# Nitrogen-atom density in a four-level pulsed plasma

## Question

A nitrogen plasma treats a model gate-oxide film. The source power repeats a cycle of four levels. Let $n(t)$ be the volume-averaged density of nitrogen atoms. The model rests on these premises:

- In level $j$, of duration $t_j$, atoms are produced at a constant rate $S_j$ per volume. The rate steps at once when the power steps.
- Atoms are lost at the rate $gn$, with the same loss frequency $g$ in all levels.
- The cycle has been repeated until $n$ is periodic with period $T=t_1+t_2+t_3+t_4$.

With the target density $n_j=S_j/g$ the balance in level $j$ reads

$$\frac{dn}{dt}=S_j-gn=g\,(n_j-n).$$

The assumed loss frequency is 200 s$^{-1}$. Time $t=0$ is the start of level 1.

| Level | Duration $t_j$ (ms) | Assumed target density $n_j$ (m$^{-3}$) |
|---|---|---|
| 1 | 2 | 1.2 × 10¹⁹ |
| 2 | 3 | 4 × 10¹⁸ |
| 3 | 4 | 8 × 10¹⁸ |
| 4 | 3 | 10¹⁸ |

**Part 1.** Find the starting density $n(0)$ and the cycle mean $\bar n$.

**Part 2.** Each change below is made alone, starting from the original cycle. Predict the sign and size of its effect on $n(0)$ and $\bar n$, first by reasoning and then by calculation.

- **A.** The target density of level 2 is raised by 2 × 10¹⁸ m$^{-3}$.
- **B.** The target density of level 4 is raised by the same amount.
- **C.** Levels 3 and 4 trade places, so that the order is 1, 2, 4, 3. Each keeps its duration and target.
- **D.** All four durations are divided by 10.
- **E.** The loss frequency is doubled, while the production rates $S_j$ stay fixed.
- **F.** Level 4 is lengthened by 3 ms.

## Solution to part 1

**Starting density.** If level $j$ begins with density $n_{\rm in}$, the balance gives at its end

$$n_{\rm out}=n_{\rm in}e^{-gt_j}+n_j\left(1-e^{-gt_j}\right).$$

The second term is what level $j$ contributes. It then decays by the factor $e^{-gR_j}$, where $R_j$ is the time remaining in the cycle after level $j$. Hence

$$n(T)=n(0)e^{-gT}+\sum_j n_j\left(1-e^{-gt_j}\right)e^{-gR_j}.$$

Periodicity requires $n(T)=n(0)$, so

$$n(0)=\sum_j w_jn_j,\qquad w_j=\frac{\left(1-e^{-gt_j}\right)e^{-gR_j}}{1-e^{-gT}}.$$

The weights are positive. Their numerators are $e^{-gR_j}-e^{-g(R_j+t_j)}$, and $R_j+t_j=R_{j-1}$ is the time remaining after the preceding level, with $R_0=T$. The sum therefore telescopes to $1-e^{-gT}$, and $\sum_jw_j=1$. The starting density is a weighted average of the targets.

**Mean.** Integrating the balance over one cycle gives

$$n(T)-n(0)=g\left(\sum_jn_jt_j-\int_0^Tn\,dt\right).$$

The left side is zero, so

$$\bar n=\frac1T\int_0^Tn\,dt=\sum_j\frac{t_j}{T}\,n_j.$$

This sum does not depend on the order of the levels.

**Values.** The two averages weight the same targets differently:

| Level | Weight $w_j$ in $n(0)$ | Weight $t_j/T$ in $\bar n$ |
|---|---|---|
| 1 | 0.0491 | 0.167 |
| 2 | 0.122 | 0.250 |
| 3 | 0.332 | 0.333 |
| 4 | 0.496 | 0.250 |

They give $n(0)=$ 4.23 × 10¹⁸ m$^{-3}$ and $\bar n=$ 5.92 × 10¹⁸ m$^{-3}$. The starting density lies below the mean.

## Solution to part 2

### A and B. Raising one target

**Reasoning.** Both averages have positive weights, so both densities rise in both cases. Levels 2 and 4 last equally long, so the mean rises equally. The starting density responds more strongly to level 4, because the contribution of level 2 decays during levels 3 and 4 before the next cycle starts.

**Calculation.** For a rise $\Delta$ of target $k$,

$$\Delta n(0)=w_k\Delta,\qquad \Delta\bar n=\frac{t_k}{T}\Delta.$$

The starting density rises by 2.45 × 10¹⁷ m$^{-3}$ in case A and by 9.92 × 10¹⁷ m$^{-3}$ in case B. Since $t_2=t_4$ and $R_4=0$, the ratio of the two responses is

$$\frac{w_4}{w_2}=e^{gR_2}=e^{g(t_3+t_4)},$$

which is 4.06. The mean rises by 5.00 × 10¹⁷ m$^{-3}$ in either case.

### C. Exchanging levels 3 and 4

**Reasoning.** The mean stays the same, because its sum contains no order. The starting density rises: the cycle now ends with the higher of the two targets, and the contribution of level 3 no longer decays during level 4.

**Calculation.** Level 3 loses the decay factor $e^{-gt_4}$, and level 4 acquires the factor $e^{-gt_3}$. The terms of levels 1 and 2 keep their values, since the total time after each of them is the same. Therefore

$$\Delta n(0)=\frac{(n_3-n_4)\left(1-e^{-gt_3}\right)\left(1-e^{-gt_4}\right)}{1-e^{-gT}}.$$

The sign is that of $n_3-n_4$, which is positive. The rise is 1.91 × 10¹⁸ m$^{-3}$, and the new starting density is 6.15 × 10¹⁸ m$^{-3}$. It now lies above the unchanged mean.

How can the same four levels give the same mean but different starting densities? The plot shows $n(t)$ over one period for both orders, with $g=$ 200 s$^{-1}$ and the durations and targets of the original cycle. In the original order the cycle ends with a fall to below $\bar n$, in the new order with a rise to above it, and the next cycle starts from there.

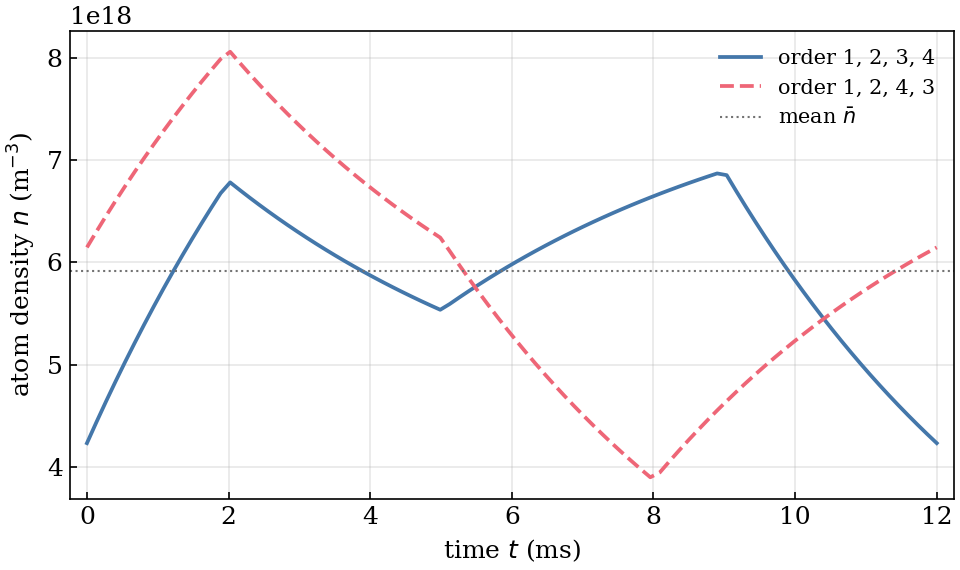

### D. Shortening the whole cycle

**Reasoning.** The fractions $t_j/T$ keep their values, so the mean is unchanged. In a shorter cycle the density has less time to move away from the mean. A bound turns this into a prediction of sign and size.

Let $n_{\max}$ and $n_{\min}$ be the highest and lowest targets. The starting density is an average of the targets, and in each level $n$ moves toward a target. So $n$ stays between $n_{\min}$ and $n_{\max}$, and

$$\left|\frac{dn}{dt}\right|\le g\,(n_{\max}-n_{\min}).$$

Because $n$ is continuous, it equals $\bar n$ at some instant of the cycle. That instant lies within $T/2$ of the start or the end of the cycle, where the density is $n(0)$. Hence

$$|n(0)-\bar n|\le\frac{gT}{2}(n_{\max}-n_{\min}).$$

For the shortened cycle the right side is 1.32 × 10¹⁸ m$^{-3}$. In the original cycle $n(0)$ lies 1.68 × 10¹⁸ m$^{-3}$ below the mean, which is more than this bound allows. The starting density must therefore rise, by at least 3.63 × 10¹⁷ m$^{-3}$.

**Calculation.** Putting the shortened durations into the formula of part 1 gives $n(0)=$ 5.74 × 10¹⁸ m$^{-3}$, a rise of 1.51 × 10¹⁸ m$^{-3}$. The distance to the mean shrinks to 1.74 × 10¹⁷ m$^{-3}$.

### E. Doubling the loss frequency

**Reasoning.** With $S_j$ fixed, every target $n_j=S_j/g$ is halved, and so is the mean. The starting density feels a second effect: faster loss erases the contributions of earlier levels more thoroughly. Weight moves to level 4, which has the lowest target. The starting density should therefore fall to less than half.

**Calculation.** Let $w_j'$ be the weight at loss frequency $2g$. From $1-x^2=(1-x)(1+x)$ it follows that

$$\frac{w_j'}{w_j}=\frac{\left(1+e^{-gt_j}\right)e^{-gR_j}}{1+e^{-gT}}=\frac{e^{-gR_j}+e^{-gR_{j-1}}}{1+e^{-gT}}.$$

The ratio is 1.42 for level 4 and 0.729 for level 3. It is smaller still for levels 2 and 1, because their remaining times are longer. Thus level 4 gains weight and the other three lose it, which confirms the reasoning. The new starting density is

$$n'(0)=\frac12\sum_jw_j'n_j,$$

where $n_j$ are the original targets. Its value is 1.47 × 10¹⁸ m$^{-3}$, or 0.347 times the original one. The mean becomes 2.96 × 10¹⁸ m$^{-3}$.

### F. Lengthening level 4

**Reasoning.** Level 4 has the lowest target. More time in it gives that target more weight in the mean, and it lets the density fall further before the next cycle starts. Both $\bar n$ and $n(0)$ fall, but neither can fall below $n_4$, since both remain averages of the targets.

**Calculation.** Let the added time be $\delta$. Because the weights sum to 1,

$$n(0)-n_4=\sum_{j=1}^{3}w_j(n_j-n_4).$$

For levels 1 to 3 the remaining time $R_j$ grows by $\delta$, and the period becomes $T+\delta$. Each of these weights is thus multiplied by the same factor

$$f=\frac{e^{-g\delta}\left(1-e^{-gT}\right)}{1-e^{-g(T+\delta)}}<1.$$

The new starting density is $n_4+f\,[n(0)-n_4]$. With $f=$ 0.525 it equals 2.70 × 10¹⁸ m$^{-3}$. For the mean,

$$\Delta\bar n=\frac{T\bar n+\delta n_4}{T+\delta}-\bar n=-\frac{\delta}{T+\delta}(\bar n-n_4),$$

which is −9.83 × 10¹⁷ m$^{-3}$. The new mean is 4.93 × 10¹⁸ m$^{-3}$.

## Summary of the responses

| Cycle | $n(0)$ (m$^{-3}$) | Change of $n(0)$ (%) | $\bar n$ (m$^{-3}$) | Change of $\bar n$ (%) |
|---|---|---|---|---|
| Original | 4.23 × 10¹⁸ | – | 5.92 × 10¹⁸ | – |
| A: target 2 raised | 4.48 × 10¹⁸ | 5.78 | 6.42 × 10¹⁸ | 8.45 |
| B: target 4 raised | 5.23 × 10¹⁸ | 23.4 | 6.42 × 10¹⁸ | 8.45 |
| C: levels 3 and 4 exchanged | 6.15 × 10¹⁸ | 45.2 | 5.92 × 10¹⁸ | 0 |
| D: cycle shortened | 5.74 × 10¹⁸ | 35.6 | 5.92 × 10¹⁸ | 0 |
| E: loss frequency doubled | 1.47 × 10¹⁸ | −65.3 | 2.96 × 10¹⁸ | −50 |
| F: level 4 lengthened | 2.70 × 10¹⁸ | −36.3 | 4.93 × 10¹⁸ | −16.6 |

Changes C and D alter the starting density at constant mean. The mean $\bar n$ alone therefore does not determine $n(0)$ in this model.